Mira and Jonas are comparing electron inversion layers on two faces of germanium at 77 K. Both layers hold $6.1\times10^{12}$ cm$^{-2}$ in the same field, modelled as a triangular well with a hard wall. Only the L valleys are included; the heavier Δ valleys, which can lie lowest under strong confinement, are left out. They disagree about the green area in (b).

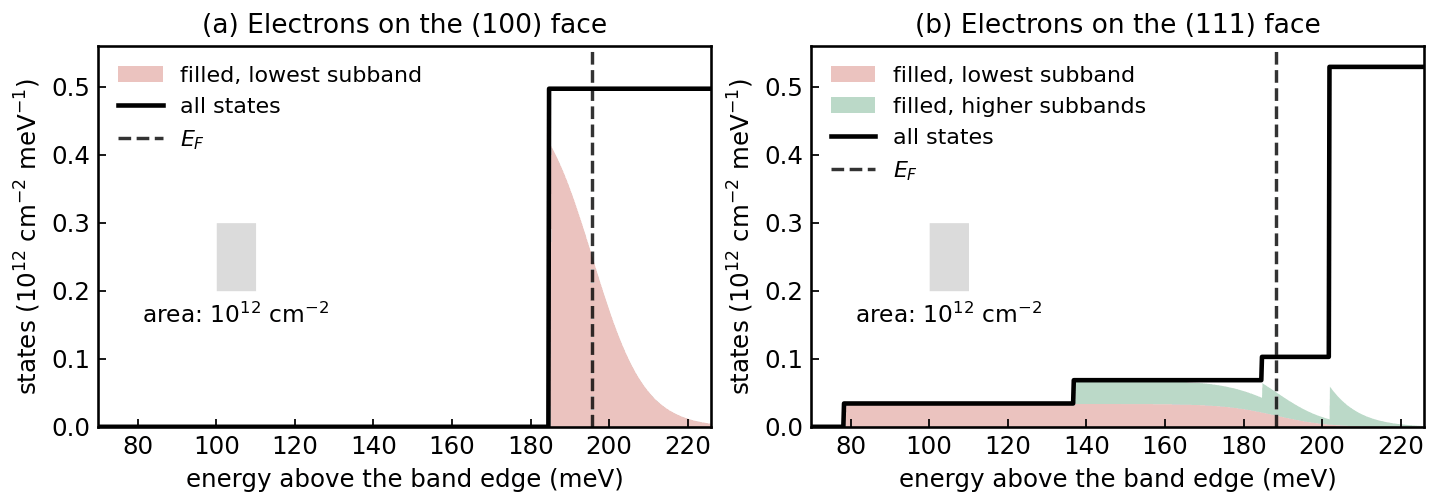

**Mira:** The green is thermal spill. On (111) the second subband starts about 59 meV above the first, nearly nine $k_BT$. Cool the layer and everything drops into the red subband, as in (a).

**Jonas:** I think most of the green would survive at absolute zero.

**Mira:** Across a gap of nine $k_BT$?

**Jonas:** That gap protects you only if $E_F$ stays near the lowest edge. Look just right of the step at 137 meV: the green reaches right up to the black line. Those states are full. A thermal tail would leave most of them empty.

**Mira:** Then why don't the electrons fit underneath?

**Jonas:** Count the room. The first step is about 0.034 high and runs alone for 59 meV, so it offers $0.034\times59\approx2.0$, in units of $10^{12}$ cm$^{-2}$. That's two grey rectangles, and we have 6.1 to place.

**Mira:** So the deepest level is also the one with the least room. Is that an accident?

**Jonas:** No. It belongs to the single valley whose long axis points along the surface normal. The heavy mass lies in the confinement direction and lowers the level; the light masses are left in the plane, and they give few states per meV. On (100), four equivalent valleys with a heavier in-plane mass share one edge, and the step is almost fifteen times as high.

**Mira:** I'll keep one piece of green, though: the part beyond 202 meV, where the other three valleys open. It lies wholly above $E_F$.

**Jonas:** That piece is yours. The states below 202 meV can hold about 7, so cooling would empty it.

Cost: a run of the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
